Dear colleague,

The figure of merit of an LC oscillator has a ceiling set by the quality factor and the temperature of its tank. I derive it here from the circuit equations and the thermal noise of the tank, and then evaluate it for a model oscillator built on a bulk acoustic wave resonator.

\paragraph{Conventions.}
The carrier frequency is $f_0$ and the offset from it is $\Delta f$, with $\omega_0=2\pi f_0$ and $\Delta\omega=2\pi\Delta f$. The imaginary unit is $\mathrm{j}$. Angle brackets denote an ensemble average, and a bar denotes the average over one period of the oscillation. A white noise $x(t)$ with $\langle x(t)x(t')\rangle=S\,\delta(t-t')$ has the two-sided spectral density $S$ and the one-sided density $2S$, both per hertz.

To define the single-sideband phase noise $\mathcal{L}(\Delta f)$, remove the amplitude fluctuations from the oscillator voltage, take the one-sided spectral density of what remains at $f_0+\Delta f$, and divide it by the mean square of that same voltage. Thus $\mathcal{L}$ has the unit $1/\mathrm{Hz}$, and its value in dBc/Hz is $10\log_{10}(\mathcal{L}\cdot 1\,\mathrm{Hz})$. If the oscillator draws the dc power $P$ from its supply, its figure of merit is
\begin{equation}
\mathrm{FOM}=\frac{(f_0/\Delta f)^2}{\mathcal{L}(\Delta f)\,P/P_{\mathrm{ref}}},
\qquad P_{\mathrm{ref}}=1\,\mathrm{mW}.
\label{eq:def}
\end{equation}
This quantity has the unit hertz. Its value in decibels is $10\log_{10}(\mathrm{FOM}/1\,\mathrm{Hz})$, and a larger value means less phase noise for a given power.

\paragraph{Premises.}
I ask you to grant five premises.
\begin{enumerate}
\item The tank is a linear, time-invariant inductance $L$, capacitance $C$ and resistance $R$ in parallel. The resistance includes every linear loss and load. The tank has $\omega_0=1/\sqrt{LC}$ and the quality factor $Q=\omega_0RC\gg1$.
\item The resistance is at the temperature $T$, with $hf_0\ll k_BT$, where $h$ and $k_B$ are the constants of Planck and Boltzmann. By Nyquist's theorem it injects a Gaussian white noise current of two-sided density $2k_BT/R$.
\item The sustaining circuit has no memory. It injects a current $g(v)$ fixed by the instantaneous tank voltage $v$, of order $A/R$ for a swing of amplitude $A$. It also injects a Gaussian white noise current of two-sided density $S_a(v)\ge0$, independent of the noise of $R$. There is no further noise source.
\item The dc supply is the sole source of energy of the sustaining circuit, so the mean power that this circuit hands to the tank cannot exceed $P$.
\item The oscillation has a stable amplitude $A_0$, and the noise is weak: the amplitude fluctuations are small against $A_0$, and the phase diffuses slowly compared with the rate at which the amplitude relaxes.
\end{enumerate}
I work to leading order in $1/Q$ and in the noise. Independent noises add in density, so the total noise current $i_n$ obeys
\begin{equation}
\langle i_n(t)\,i_n(t')\rangle=\left[\frac{2k_BT}{R}+S_a\bigl(v(t)\bigr)\right]\delta(t-t').
\label{eq:noise}
\end{equation}

\paragraph{Amplitude and phase.}
Let $i_L$ be the current in the inductor. Kirchhoff's current law and the law of the inductor give
\begin{equation}
C\dot v+i_L=i_{\mathrm{net}},\qquad L\,\frac{di_L}{dt}=v,\qquad
i_{\mathrm{net}}=g(v)-\frac{v}{R}+i_n .
\label{eq:circuit}
\end{equation}
For $i_{\mathrm{net}}=0$ the point with coordinates $v$ and $i_L/(\omega_0C)$ runs round a circle at the angular frequency $\omega_0$. I therefore pass to polar coordinates,
\begin{equation}
v=A\cos\theta,\qquad i_L=\omega_0CA\sin\theta,\qquad \theta=\omega_0t+\phi ,
\label{eq:polar}
\end{equation}
where the amplitude $A$ and the phase $\phi$ depend on time. When you insert (\ref{eq:polar}) into (\ref{eq:circuit}) and use $\omega_0^2LC=1$, the terms that describe the free rotation cancel and leave
\begin{equation}
\dot A\cos\theta-A\dot\phi\sin\theta=\frac{i_{\mathrm{net}}}{C},\qquad
\dot A\sin\theta+A\dot\phi\cos\theta=0 .
\end{equation}
Multiply the first equation by $\cos\theta$ and the second by $\sin\theta$ and add them to isolate $\dot A$. Multiply them by $-\sin\theta$ and $\cos\theta$ and add them to isolate $\dot\phi$. The result is
\begin{equation}
\dot A=\frac{i_{\mathrm{net}}}{C}\cos\theta,\qquad
\dot\phi=-\frac{i_{\mathrm{net}}}{CA}\sin\theta .
\label{eq:Aphi}
\end{equation}
No approximation has entered this change of variables. It shows that a small charge injected at a voltage peak changes the amplitude, while the same charge injected at a zero crossing changes the phase.

\paragraph{The steady oscillation.}
Set the noise aside for the moment. The current $g(v)-v/R$ is of order $A/R$, so by (\ref{eq:Aphi}) the rates $\dot A/A$ and $\dot\phi$ are of order $1/(RC)=\omega_0/Q$. In one period the relative amplitude and the phase then change by amounts of order $1/Q$. This is the condition for the first-order averaging method of Krylov and Bogoliubov, which replaces the right-hand sides of (\ref{eq:Aphi}) by their averages over $\theta$ at fixed $A$. Define the fundamental component of the sustaining current,
\begin{equation}
I_1(A)=2\,\overline{g(A\cos\theta)\cos\theta}
=\frac1\pi\int_0^{2\pi}g(A\cos\theta)\cos\theta\,d\theta .
\label{eq:I1}
\end{equation}
With $\overline{\cos^2\theta}=1/2$, the averaged equations are
\begin{equation}
\dot A=\frac{1}{2C}\left[I_1(A)-\frac{A}{R}\right],\qquad \dot\phi=0 .
\label{eq:avg}
\end{equation}
The phase equation vanishes because any function of $\cos\theta$, multiplied by $\sin\theta$, is odd in $\theta$ and averages to zero. At this order the frequency is therefore $\omega_0$ whatever the amplitude, and a fluctuation of the amplitude does not drive the phase.

The steady amplitude is the zero of the bracket in (\ref{eq:avg}). Expanding the bracket about it shows that a small deviation $\delta A=A-A_0$ decays as $e^{-\lambda t}$:
\begin{equation}
I_1(A_0)=\frac{A_0}{R},\qquad
\lambda=\frac{1}{2C}\left[\frac1R-I_1'(A_0)\right].
\label{eq:steady}
\end{equation}
The stability required by the fifth premise means $\lambda>0$.

The mean power that the sustaining circuit delivers to the tank follows from (\ref{eq:I1}) and (\ref{eq:steady}):
\begin{equation}
P_t=\overline{v\,g(v)}=\frac{A_0I_1(A_0)}{2}=\frac{A_0^2}{2R}.
\label{eq:Pt}
\end{equation}
It equals the power dissipated in $R$. I define the dc-to-tank efficiency by
\begin{equation}
\eta=\frac{P_t}{P}\le1 ,
\label{eq:eta}
\end{equation}
where the inequality is the fourth premise.

\paragraph{Diffusion of the phase.}
Now restore the noise. To first order in $i_n$ the amplitude that multiplies it in (\ref{eq:Aphi}) may be set equal to $A_0$, and we have
\begin{equation}
\delta\dot A=-\lambda\,\delta A+\frac{i_n}{C}\cos\theta,\qquad
\dot\phi=-\frac{i_n}{CA_0}\sin\theta .
\label{eq:langevin}
\end{equation}
The amplitude has a restoring term and the phase has none, so the phase accumulates the noise. Its increment over a time $\tau>0$ is
\begin{equation}
\psi(\tau)=\phi(t+\tau)-\phi(t)=-\frac{1}{CA_0}\int_t^{t+\tau}i_n(t')\sin\theta(t')\,dt' .
\end{equation}
Within one period the weak noise leaves $\phi$ nearly constant, so $\sin\theta$ acts there as a prescribed weight. The contribution of that period is a linear functional of Gaussian noise and is itself Gaussian, with zero mean. Its variance is an integral over a full cycle and does not depend on the value that $\phi$ has reached. Since the noise is white, successive periods contribute independently, and $\psi$ is Gaussian too.

Square the increment and average it with (\ref{eq:noise}). The delta function removes one of the two time integrals, and for $\tau$ long compared with a period the other becomes $\tau$ times a period average:
\begin{equation}
\langle\psi^2\rangle=\frac{\tau}{C^2A_0^2}
\left[\frac{2k_BT}{R}\,\overline{\sin^2\theta}+\overline{S_a(A_0\cos\theta)\sin^2\theta}\right].
\label{eq:var}
\end{equation}
Because $\overline{\sin^2\theta}=1/2$, the first term in the bracket is $k_BT/R$. I define the noise factor $F$ of the oscillator as the whole bracket divided by this contribution of the tank:
\begin{equation}
F=1+\frac{R}{k_BT}\,\overline{S_a(A_0\cos\theta)\sin^2\theta}\;\ge1 .
\label{eq:F}
\end{equation}
The inequality holds because the averaged quantity is nowhere negative. The sustaining circuit can lower its own share by being quiet near the zero crossings, but the share of the tank is the same for every choice of $g$ and $S_a$.

For either sign of $\tau$, equation (\ref{eq:var}) now takes the form of a diffusion law,
\begin{equation}
\langle\psi^2\rangle=2D|\tau|,\qquad
D=\frac{Fk_BT}{2RC^2A_0^2}=\frac{Fk_BT\,\omega_0^2}{4Q^2P_t}.
\label{eq:D}
\end{equation}
In the last step I used $A_0^2=2RP_t$ from (\ref{eq:Pt}) and $RC=Q/\omega_0$, which together give $RC^2A_0^2=2Q^2P_t/\omega_0^2$. The slow diffusion required by the fifth premise means $D\ll\lambda$.

\paragraph{The spectrum.}
The voltage without its amplitude fluctuations is $v_\phi=A_0\cos\theta$, and its mean square is $A_0^2/2$. The product of its values at $t$ and $t+\tau$ is $A_0^2/2$ times the sum of two cosines, one of the difference of the two angles and one of their sum. In the stationary state the phase is uniformly distributed, and the second cosine averages to zero. The first has the argument $\omega_0\tau+\psi$. A Gaussian variable of zero mean satisfies $\langle e^{\mathrm{j}\psi}\rangle=e^{-\langle\psi^2\rangle/2}$, so that
\begin{equation}
\langle v_\phi(t)\,v_\phi(t+\tau)\rangle=\frac{A_0^2}{2}\,e^{-D|\tau|}\cos\omega_0\tau .
\label{eq:corr}
\end{equation}
By the Wiener--Khinchin theorem the one-sided density $S_v$ is twice the Fourier transform of this correlation function. Split the cosine into two exponentials and use
\begin{equation}
\int_{-\infty}^{\infty}e^{-D|\tau|}e^{-\mathrm{j}x\tau}\,d\tau
=\frac{1}{D+\mathrm{j}x}+\frac{1}{D-\mathrm{j}x}=\frac{2D}{D^2+x^2}.
\label{eq:FT}
\end{equation}
The factor 2 of the one-sided density cancels the factor $1/2$ from the cosine, and at the frequency $f=\omega/2\pi$ we obtain
\begin{equation}
S_v(f)=\frac{A_0^2}{2}\left[\frac{2D}{D^2+(\omega-\omega_0)^2}+\frac{2D}{D^2+(\omega+\omega_0)^2}\right].
\end{equation}
I restrict the offset to $\Delta\omega\ll\omega_0$, as the averaging over a period requires. The second term is then smaller than the first by the factor $(D^2+\Delta\omega^2)/(4\omega_0^2)$, and I drop it. Division by $A_0^2/2$ gives
\begin{equation}
\mathcal{L}(\Delta f)=\frac{2D}{D^2+\Delta\omega^2}.
\label{eq:lorentz}
\end{equation}
This Lorentzian has the half-width $D/2\pi$ in hertz. Its integral over $\Delta f$ is one, so it accounts for the whole power of the carrier. Outside the core of the line we may drop $D^2$ from the denominator, and (\ref{eq:D}) gives
\begin{equation}
\mathcal{L}(\Delta f)=\frac{2D}{\Delta\omega^2}
=\frac{Fk_BT}{2Q^2P_t}\left(\frac{f_0}{\Delta f}\right)^2,
\qquad D\ll\Delta\omega\ll\omega_0 .
\label{eq:L}
\end{equation}

If you record the spectrum of the full voltage, you must separate the amplitude noise from it before you apply (\ref{eq:def}), and (\ref{eq:langevin}) tells you how much there is. Let $F_A$ and $D_A$ be defined by (\ref{eq:F}) and (\ref{eq:D}) with $\cos^2\theta$ in place of $\sin^2\theta$. The relative amplitude $\delta A/A_0$ is then driven by white noise of two-sided density $2D_A$ and relaxes at the rate $\lambda$, so its variance is $D_A/\lambda$ and its correlation decays as $e^{-\lambda|\tau|}$. It is independent of the phase, because the cross-correlation of the two Gaussian driving terms contains $\sin\theta\cos\theta$ times an even function of $\theta$ and averages to zero. The correlation function (\ref{eq:corr}) is therefore multiplied by $1+(D_A/\lambda)e^{-\lambda|\tau|}$. By (\ref{eq:FT}), with $D\ll\lambda$, this adds a sideband $\mathcal{L}_A$ given, in the range of (\ref{eq:L}), by
\begin{equation}
\mathcal{L}_A=\frac{2D_A}{\lambda^2+\Delta\omega^2},\qquad
\frac{\mathcal{L}_A}{\mathcal{L}}=\frac{F_A}{F}\,\frac{\Delta\omega^2}{\lambda^2+\Delta\omega^2}.
\label{eq:AM}
\end{equation}

\paragraph{The figure of merit and its ceiling.}
Insert (\ref{eq:L}) into the definition (\ref{eq:def}). The factor $(f_0/\Delta f)^2$ cancels, and the two powers combine into the efficiency (\ref{eq:eta}):
\begin{equation}
\mathrm{FOM}=\frac{2\eta\,Q^2P_{\mathrm{ref}}}{Fk_BT}.
\label{eq:FOM}
\end{equation}
At $T=300$ K the constant $10\log_{10}[2P_{\mathrm{ref}}/(k_BT\cdot1\,\mathrm{Hz})]$ equals $176.8$ dB, so that
\begin{equation}
\mathrm{FOM}_{\mathrm{dB}}=176.8+20\log_{10}Q+10\log_{10}\frac{\eta}{F}.
\label{eq:dB}
\end{equation}
We have shown that $\eta\le1$ and $F\ge1$. The last term of (\ref{eq:dB}) cannot be positive, and
\begin{equation}
\mathrm{FOM}\le\mathrm{FOM}_{\max}=\frac{2Q^2P_{\mathrm{ref}}}{k_BT}.
\label{eq:ceiling}
\end{equation}
This is the ceiling. It holds under the five premises, to leading order in $1/Q$ and in the noise, at offsets with $D\ll\Delta\omega\ll\omega_0$. Equality requires both that all the supply power reach the tank and that the sustaining circuit add nothing to the phase diffusion.

The carrier frequency, the offset, the amplitude and the impedance level do not appear in (\ref{eq:ceiling}). At fixed $Q$, $\eta$ and $F$, doubling the power halves the phase noise and leaves the figure of merit unchanged, whereas doubling $Q$ raises the figure of merit by $6.0$ dB. If you know $Q$ and $T$, the distance of your oscillator below the ceiling gives you the ratio $F/\eta$.

\paragraph{A model of the sustaining circuit.}
To obtain definite values of $F$ and $\eta$, I assume that $g$ is smooth and nondecreasing and that the noise of the circuit is proportional to its instantaneous transconductance,
\begin{equation}
S_a(v)=2k_BT\,\gamma\,g'(v),
\label{eq:Sa}
\end{equation}
with an assumed constant $\gamma\ge0$. The derivative of $g(A_0\cos\theta)$ with respect to $\theta$ is $-A_0g'\sin\theta$. An integration by parts over one period, in which the boundary terms cancel, gives
\begin{equation}
\overline{g'\sin^2\theta}=-\frac{1}{A_0}\,\overline{\sin\theta\,\frac{dg}{d\theta}}
=\frac{\overline{g\cos\theta}}{A_0}=\frac{I_1(A_0)}{2A_0}=\frac{1}{2R},
\end{equation}
where the last step is the steady-state condition (\ref{eq:steady}). Equation (\ref{eq:F}) becomes
\begin{equation}
F=1+\gamma ,
\label{eq:Fgamma}
\end{equation}
whatever the shape of $g$.

For the efficiency I take the circuit to be a switching bridge. It draws a constant current $I_B$ from a supply of voltage $V_{DD}$ and steers it through the tank in the direction set by the sign of $v$. Thus $P=V_{DD}I_B$ and $g(v)=I_B\,\mathrm{sgn}\,v$, which I treat as the limit of smooth functions, taken after the period averages. The integral of $|\cos\theta|$ over a period is 4, so (\ref{eq:I1}) gives $I_1=4I_B/\pi$, independent of the amplitude. Equations (\ref{eq:steady}) to (\ref{eq:eta}) then yield
\begin{equation}
A_0=\frac{4I_BR}{\pi},\qquad
\lambda=\frac{\omega_0}{2Q},\qquad
\eta=\frac{2}{\pi}\,\frac{A_0}{V_{DD}}.
\label{eq:bridge}
\end{equation}
The bridge stores no energy, so the instantaneous power $|v|I_B$ that it delivers cannot exceed $V_{DD}I_B$. This requires $A_0\le V_{DD}$ and limits the efficiency of this circuit to $2/\pi$. In the switching limit $g'$ is concentrated at the zero crossings, where $\cos^2\theta$ vanishes. Hence $F_A=1$, and the variance of the relative amplitude is $D_A/\lambda=k_BT/(CA_0^2)$.

\paragraph{The acoustic resonator as a tank.}
I model the bulk acoustic wave resonator by the linear Butterworth--Van Dyke circuit: a motional branch with $L_m$, $C_m$ and $R_m$ in series, shunted by a static capacitance $C_0$ that includes any fixed capacitance of the wiring. In terms of the complex frequency $s$ its impedance is
\begin{equation}
Z(s)=\left[sC_0+\frac{1}{R_m+sL_m+1/(sC_m)}\right]^{-1}.
\end{equation}
Splitting off the pole at $s=0$ turns this into
\begin{equation}
Z(s)=\frac{1}{s(C_0+C_m)}+\frac1C\,\frac{s+\Gamma}{s^2+\Gamma s+\omega_0^2},
\label{eq:Z}
\end{equation}
with
\begin{equation}
\omega_0^2=\frac{C_0+C_m}{L_mC_0C_m},\qquad
\Gamma=\frac{R_m}{L_m},\qquad
C=\frac{C_0(C_0+C_m)}{C_m}.
\label{eq:map}
\end{equation}
The oscillator is to run at the parallel resonance $\omega_0$, whose quality factor is $Q=\omega_0/\Gamma$. The tank of the first premise has the impedance $(s/C)/[s^2+s/(RC)+\omega_0^2]$. Its denominator agrees with the resonant one in (\ref{eq:Z}) if we set
\begin{equation}
R=\frac{1}{\Gamma C}=\frac{Q}{\omega_0C},
\label{eq:R}
\end{equation}
so the equivalent tank has the same $Q$ as the resonator. Two differences remain, the term $\Gamma$ in the numerator and the series capacitance $C_0+C_m$. At resonance they appear as
\begin{equation}
Z(\mathrm{j}\omega_0)=R\left[1-\mathrm{j}\left(\frac1Q+r\right)\right],\qquad
r=\frac{C_0}{QC_m}.
\end{equation}
At a small offset the magnitude of the tank impedance falls to $R/\sqrt{1+(2Q\Delta f/f_0)^2}$, and the weight of the series capacitance relative to it is
\begin{equation}
\epsilon=r\sqrt{1+(2Q\Delta f/f_0)^2}.
\label{eq:eps}
\end{equation}
I add two premises for this resonator. The first is $\epsilon\ll1$. The second is that a bias network holds the mean terminal voltage at zero without adding loss, noise or supply power. To leading order in $1/Q$ and $\epsilon$ the resonator then acts as the tank of the first premise. Its Nyquist noise current, of two-sided density $2k_BT\,\mathrm{Re}(1/Z)$, reduces to $2k_BT/R$ at the same order, and (\ref{eq:FOM}) and (\ref{eq:ceiling}) apply to it.

\paragraph{Numerical illustration.}
Take a resonator with $Q=1500$ at $T=300$ K. The term $20\log_{10}Q$ contributes $63.5$ dB, and the ceiling (\ref{eq:ceiling}) is $240.4$ dB. This value needs no further parameter.

For a model oscillator I assume $f_0=2$ GHz, $C_0=1$ pF and $C_m=0.05$ pF, and a bridge with the assumed values $I_B=0.1$ mA, $V_{DD}=1$ V and $\gamma=1$. The numbers that follow belong to this model. Equations (\ref{eq:map}) and (\ref{eq:R}) give $L_m=133$ nH and $R_m=1.11\,\Omega$, and an equivalent tank with $C=21$ pF and $R=5.68\,\mathrm{k}\Omega$. By (\ref{eq:bridge}) the amplitude is $A_0=0.724$ V, which is below the supply voltage as required. The tank receives $P_t=0.0461$ mW out of $P=0.100$ mW, so $\eta=0.461$, and (\ref{eq:Fgamma}) gives $F=2.0$.

Choose the offset $\Delta f=100$ kHz. The small parameters of the derivation are then as follows. The thermal energy $k_BT$ is $3125$ times $hf_0$, and the weight (\ref{eq:eps}) is $\epsilon=0.0135$. The root-mean-square amplitude fluctuation is $19$ parts per million of $A_0$. The half-width of the line is $D/2\pi=0.50$ mHz and the amplitude relaxation rate is $\lambda/2\pi=667$ kHz, so that $D\ll\lambda$ and $D\ll\Delta\omega\ll\omega_0$. By (\ref{eq:AM}) the amplitude sideband at this offset is $1.1$ percent of the phase sideband.

Equation (\ref{eq:L}) gives a phase noise of $-138.0$ dBc/Hz. An oscillator at the ceiling, with the same $Q$, carrier frequency and supply power, would have $-144.3$ dBc/Hz at the same offset. The efficiency costs $3.4$ dB and the noise factor $3.0$ dB, so the model oscillator has a figure of merit of $234.0$ dB, which lies $6.4$ dB below the ceiling of $240.4$ dB.

At which offsets can you read this distance from the ceiling off the spectrum of the full voltage? The plot shows the phase noise and the amplitude sideband of the model against the offset, together with the phase noise of an oscillator at the ceiling, all for $Q=1500$, $f_0=2$ GHz, $T=300$ K and $P=0.100$ mW. The two phase noise curves fall as $1/\Delta f^2$ and stay $6.4$ dB apart, but the amplitude sideband is negligible only well below $\lambda/2\pi=667$ kHz; above that offset it approaches $\mathcal{L}/F$, only $3.0$ dB under the phase noise, and you must separate it first.

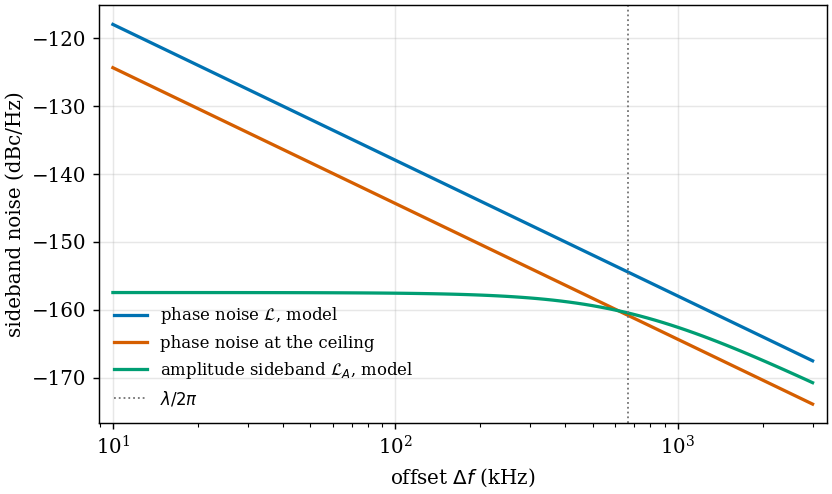

With best regards